# Three charged leptons: can the $1/\epsilon^2$ pole of $Z_3$ at three loops be had without a three-loop diagram?

**Question.** I am renormalising QED with $N=3$ charged leptons by minimal subtraction, and I have the beta function to two loops. At two loops I find no $1/\epsilon^2$ term in $Z_3$. Is that general, and does it fix the $1/\epsilon^2$ term at three loops? I would also like to know how the answer scales with $\alpha$, $N$, $\epsilon$ and $\mu$, and where one regime gives way to another. For numbers, take an assumed coupling of 0.01 at a reference scale $\mu_r$.

## Answer

Yes to both. With $d=4-2\epsilon$ and $\alpha=e^2/4\pi$,

$$Z_3\Big|_{\alpha^3/\epsilon^2}=-\frac18\left(\frac N3\right)^2\frac{1}{\pi^3},\qquad\text{so for } N=3:\quad -\frac{1}{8\epsilon^2}\left(\frac{\alpha}{\pi}\right)^3 .$$

The one- and two-loop beta function is enough to obtain it.

### Dimensional analysis

Set $\hbar=c=1$. The action is dimensionless, so the photon field has mass dimension $1-\epsilon$, a lepton field has $(3-2\epsilon)/2$, and the bare charge $e_0$ has $\epsilon$. Hence $\alpha_0$ has dimension $2\epsilon$. The Ward identity $Z_1=Z_2$ leaves the photon factor alone in the charge renormalisation:

$$\alpha_0=\mu^{2\epsilon}\alpha Z,\qquad Z=\frac1{Z_3}=1+\sum_{n\ge1}\frac{z_n}{\epsilon^n}.$$

**Masses.** Once subdivergences are subtracted, an overall divergence is a polynomial in momenta and masses. Transversality takes two powers of momentum out of the vacuum polarisation. What remains is logarithmically divergent, and its counterterm has no room for a power of mass. So $z_n$ is independent of the masses, and all three leptons count at every $\mu$.

**Gauge parameter $\xi$.** The transverse photon propagator times $e_0^2$ is built from correlators of gauge-invariant currents, so it does not depend on $\xi$. It is also a finite function of the renormalised coupling. At fixed $\alpha_0$, $\mu$ and pole masses, $\rho=d\alpha/d\xi$ is therefore finite, and

$$\rho\,\partial_\alpha(\alpha Z)+\alpha\,\partial_\xi Z=0 .$$

The second term has poles alone. The expansion of the first in powers of $\alpha$ begins with the lowest-order part of $\rho$, which is free of poles. Nothing can cancel it, so $\rho=0$ and $\partial_\xi Z=0$.

The $z_n$ are thus functions of $\alpha$ alone, and so is the beta function.

### The pole equations

The bare coupling does not depend on $\mu$. With a prime for $d/d\alpha$,

$$\mu\frac{d\alpha}{d\mu}=-\frac{2\epsilon\,\alpha Z}{(\alpha Z)'}=-2\epsilon\alpha+2\alpha^2z_1'+O(1/\epsilon).$$

Couplings at two values of $\mu$ describe the same bare theory and are finitely related, so the poles on the right cancel. This leaves $\mu\,d\alpha/d\mu=-2\epsilon\alpha+\beta(\alpha)$. Putting it back gives

$$\beta\,(\alpha Z)'=2\epsilon\alpha^2Z',$$

and, power by power in $1/\epsilon$,

$$\beta=2\alpha^2z_1',\qquad 2\alpha^2z_{n+1}'=\beta\,(\alpha z_n)'.$$

### Small $\alpha$: the three-loop prediction

Write $z_1=c_1\alpha+c_2\alpha^2+c_3\alpha^3+\dots$, so that $\beta=2c_1\alpha^2+4c_2\alpha^3+6c_3\alpha^4+\dots$. The next two equations integrate to

$$z_2=c_1^2\alpha^2+\tfrac73c_1c_2\alpha^3+\dots,\qquad z_3=c_1^3\alpha^3+\dots$$

Inverting the series for $Z$,

$$Z_3=1-\frac{c_1\alpha}{\epsilon}-\frac{c_2\alpha^2}{\epsilon}-\alpha^3\left[\frac{c_3}{\epsilon}+\frac{c_1c_2}{3\epsilon^2}\right]+O(\alpha^4).$$

At two loops the double pole is $z_1^2-z_2=c_1^2\alpha^2-c_1^2\alpha^2=0$. At three loops it is $(2-\tfrac73)c_1c_2\alpha^3$. The triple pole cancels, and the unknown $c_3$ enters the simple pole alone.

Two inputs remain. The one-loop vacuum polarisation gives

$$c_1=\frac{2N}{\pi}\int_0^1x(1-x)\,dx=\frac{N}{3\pi}.$$

The known two-loop term of the beta function, $N\alpha^3/2\pi^2$, gives $c_2=N/8\pi^2$. Minus one third of their product is the coefficient stated at the top.

### Regimes of $\epsilon$: the variable $t=c_1\alpha/\epsilon$

The equation for $Z$ can be integrated at fixed $\epsilon$:

$$\ln Z=\int_0^\alpha da\,\frac{c_1+2c_2a+3c_3a^2+\dots}{\epsilon-c_1a-2c_2a^2-3c_3a^3-\dots}.$$

Substitute $a=\epsilon u/c_1$ and hold $t$ fixed. Then $c_k$ comes with $\epsilon^{k-1}$, so $c_2$ gives the first correction in $\epsilon$ and $c_3$ the second. To first order in $c_2$ the integral is

$$\ln Z=-\ln(1-t)+\eta\left[\frac{t}{1-t}+\ln(1-t)\right],\qquad \eta=\frac{2c_2\epsilon}{c_1^2}=\frac{9\epsilon}{4N},$$

and therefore

$$Z_3=1-t-\eta\,\big[t+(1-t)\ln(1-t)\big]+O(\eta^2,\epsilon^2).$$

**Small $t$** ($\epsilon\gg c_1\alpha$). The bracket is $\sum_{\ell\ge2}t^\ell/[\ell(\ell-1)]$. At $\ell$ loops this gives the pole of order $\ell-1$:

$$-\frac{2c_2c_1^{\ell-2}}{\ell(\ell-1)}\,\frac{\alpha^\ell}{\epsilon^{\ell-1}}.$$

The case $\ell=2$ is the two-loop simple pole, and $\ell=3$ is the predicted double pole. Their ratio is $t/3$, so the double pole stays below a third of the two-loop term throughout $t<1$.

**$t$ near 1.** The bracket tends to 1 while the leading term $1-t$ vanishes. For small $\eta$ the two are comparable when $1-t$ is of order $\eta$, and there the first-order formula stops being an expansion.

**$\epsilon\to0$ at fixed $\alpha$.** Now $t$ grows past 1. The leading-pole sum gives

$$\alpha_0\mu^{-2\epsilon}=\frac{\alpha}{1-t}=-\frac{\epsilon}{c_1}\left(1+\frac1t+\dots\right),$$

which is negative. Within this sum, a positive bare coupling demands $\alpha<\epsilon/c_1$, a bound that goes to zero with $\epsilon$.

The crossover is at $\epsilon_\times=c_1\alpha=N\alpha/3\pi$. For $N=3$ and the assumed coupling it lies at 0.00318.

### Regimes of $\mu$ below four dimensions

Keep $\epsilon>0$ and the one-loop beta function, with $L=\ln(\mu/\mu_r)$ and $\alpha_r=\alpha(\mu_r)$. The flow is linear in $1/\alpha$:

$$\frac1\alpha=\frac{c_1}{\epsilon}+\left(\frac1{\alpha_r}-\frac{c_1}{\epsilon}\right)e^{2\epsilon L}.$$

For $\alpha_r<\epsilon/c_1$ define $X=t/(1-t)$, which scales as $\mu^{-2\epsilon}$. Then $\alpha=(\epsilon/c_1)\,X/(1+X)$.

- **High $\mu$, $X\ll1$:** $\alpha=\alpha_0\mu^{-2\epsilon}(1-X+\dots)$. This is the scaling set by the dimension of $\alpha_0$.
- **Low $\mu$, $X\gg1$:** $\alpha=(\epsilon/c_1)(1-1/X+\dots)$. The coupling approaches a fixed point.
- **Crossover, $X=1$:** $\alpha$ is half its fixed-point value, at $\mu_\times=\mu_r X_r^{1/2\epsilon}$, where $X_r$ is $X$ at $\mu_r$.

Take an assumed $\epsilon$ of 0.05. Then $t$ at the reference scale is 0.0637, and $\mu_\times/\mu_r$ is 2.11 × 10⁻¹².

The plot below shows the one-loop coupling against $\mu/\mu_r$ for three leptons, with $\alpha_r$ = 0.01 and $\epsilon$ = 0.05 held fixed. Toward high $\mu$ it joins the power law $\alpha_0\mu^{-2\epsilon}$, and toward low $\mu$ it bends away from that law and approaches the fixed point $\epsilon/c_1$. The two limiting lines meet at $\mu_\times$, where the coupling itself is half its fixed-point value.

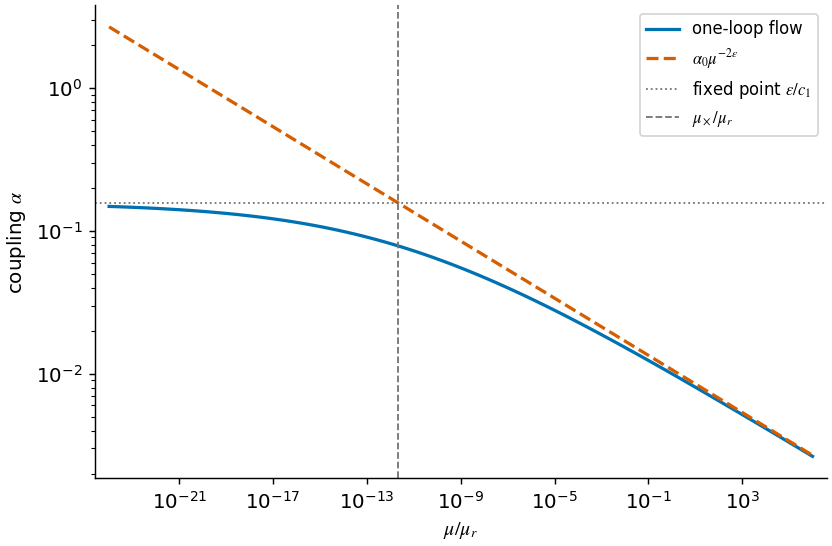

Four-dimensional running returns when $\epsilon$ is small:

$$\frac1\alpha=\frac1{\alpha_r}-2c_1L+2\epsilon L\left(\frac1{\alpha_r}-c_1L\right)+O(\epsilon^2).$$

Relative to the logarithm $-2c_1L$, the correction is $-\epsilon/(c_1\alpha_r)+\epsilon L$. Logarithmic running thus needs both $\epsilon\ll c_1\alpha_r$ and $\epsilon|L|\ll1$. The first condition is the crossover $t=1$ again.

**Two-loop shift of the fixed point.** With $c_2$ kept and higher terms dropped, the fixed point obeys $t+\eta t^2=1$, so

$$t_*=\frac{\sqrt{1+4\eta}-1}{2\eta}.$$

For small $\eta$ this is $1-\eta$, and for large $\eta$ it is $\eta^{-1/2}-1/(2\eta)$. The square root changes regime at $4\eta=1$, or $\epsilon=N/9$, which is $1/3$ for three leptons. At the assumed $\epsilon$ the one-loop fixed point $\epsilon/c_1$ is 0.157, and the two-loop polynomial moves it to 0.152.

### Regimes of $\alpha$ and $\mu$ in four dimensions

Let $\epsilon=0$ and truncate the beta function after two loops:

$$\beta=2c_1\alpha^2(1+b\alpha),\qquad b=\frac{2c_2}{c_1}=\frac{3}{4\pi}.$$

The lepton number drops out of $b$. The two terms are equal at $\alpha_\times=4\pi/3$, which is 4.19. Below it $\beta\approx2c_1\alpha^2$ with relative correction $b\alpha$. Above it $\beta\approx4c_2\alpha^3$ with relative correction $1/(b\alpha)$. The upper regime belongs to the truncated polynomial, since $c_3$ and later terms have been dropped.

With $w=1/(b\alpha)$ the flow integrates to

$$w-\ln(1+w)=\frac{8N}{9}\,(L_\infty-L),\qquad L_\infty=\frac{9}{8N}\big[w_r-\ln(1+w_r)\big],$$

where $w_r$ is $w$ at $\mu_r$. The truncated coupling diverges at $L=L_\infty$.

- **Weak coupling, $w\gg1$:** the left side is $w-\ln w$. Dropping the logarithm restores one-loop running, $1/\alpha=1/\alpha_r-2c_1L$.
- **Strong coupling, $w\ll1$:** the left side is $\tfrac12w^2(1-\tfrac23w+\dots)$, so $\alpha\approx[8c_2(L_\infty-L)]^{-1/2}$.
- **Crossover, $w=1$:** it lies $\frac{9}{8N}(1-\ln2)$ below $L_\infty$ in $L$. For $N=3$ this distance is 0.115.

The size of $L$ has its own crossover, at

$$L_\times=\frac1{2c_1\alpha_r}=\frac{3\pi}{2N\alpha_r}.$$

For $|L|\ll L_\times$, one-loop running gives $\alpha=\alpha_r(1+L/L_\times+\dots)$. Far below the reference scale, $L<0$ and $|L|\gg L_\times$, it gives

$$\alpha=\frac{3\pi}{2N|L|}\left(1-\frac{L_\times}{|L|}+\dots\right),$$

whose leading term has forgotten $\alpha_r$. The two-loop term adds $\ln[(1+w)/(1+w_r)]$ to $w$ in this limit. These statements concern the minimally subtracted coupling, in which the masses do not appear.

For three leptons $L_\times$ is 157, and the two-loop value of $L_\infty$ is 155. The extra positive term in $\beta$ brings the divergence closer. After 20 e-folds upward in $\mu$, the two-loop flow takes the coupling from 0.01 to 0.01146.

### Regimes of $N$

Treat $N$ as a parameter of the series.

**Small $N$.** Every vacuum-polarisation diagram has at least one lepton loop, so $z_1$ starts at order $N$. The pole equations then make $z_2$ start at order $N^2$. At first order in $N$, $Z_3=1-z_1/\epsilon$ has simple poles alone, to all orders in $\alpha$. A double pole costs at least two powers of $N$, and the three-loop one has precisely two.

**Large $N$ at fixed $K=N\alpha$.** The terms found above become

$$\frac{c_1\alpha}{\epsilon}=\frac{K}{3\pi\epsilon},\qquad \frac{c_2\alpha^2}{\epsilon}=\frac{K^2}{8\pi^2N\epsilon},\qquad \frac{c_1c_2\alpha^3}{3\epsilon^2}=\frac{1}{8N}\left(\frac{K}{\pi}\right)^3\frac{1}{9\epsilon^2}.$$

The one-loop term survives, and the predicted double pole falls as $1/N$.

**Large $N$ at fixed $\alpha$ and $\epsilon$.** Here $t$ grows in proportion to $N$ and reaches 1 at $N_\times=3\pi\epsilon/\alpha$. With the assumed $\alpha_r$ and $\epsilon$ this is 47.1, so three leptons are on the small-$t$ side.

### Numbers for three leptons

For $N=3$ the combination $c_1\alpha$ is simply $\alpha/\pi$, and

$$Z_3=1-\frac1\epsilon\frac\alpha\pi-\frac{3}{8\epsilon}\left(\frac\alpha\pi\right)^2-\left[\frac{1}{8\epsilon^2}+\frac{\pi^3c_3}{\epsilon}\right]\left(\frac\alpha\pi\right)^3+\dots$$

At the assumed coupling $\alpha_r$ the pole coefficients are:

| Term in $Z_3$ | Scaling | Coefficient |
|---|---|---|
| one loop, $1/\epsilon$ | $N\alpha$ | −0.00318 |
| two loops, $1/\epsilon^2$ | absent | 0 |
| two loops, $1/\epsilon$ | $N\alpha^2$ | −3.80 × 10⁻⁶ |
| three loops, $1/\epsilon^3$ | absent | 0 |
| three loops, $1/\epsilon^2$ | $N^2\alpha^3$ | −4.03 × 10⁻⁹ |

A three-loop calculation for your three leptons must reproduce the last row. Doubling $\alpha$ multiplies it by eight, and doubling $N$ multiplies it by four.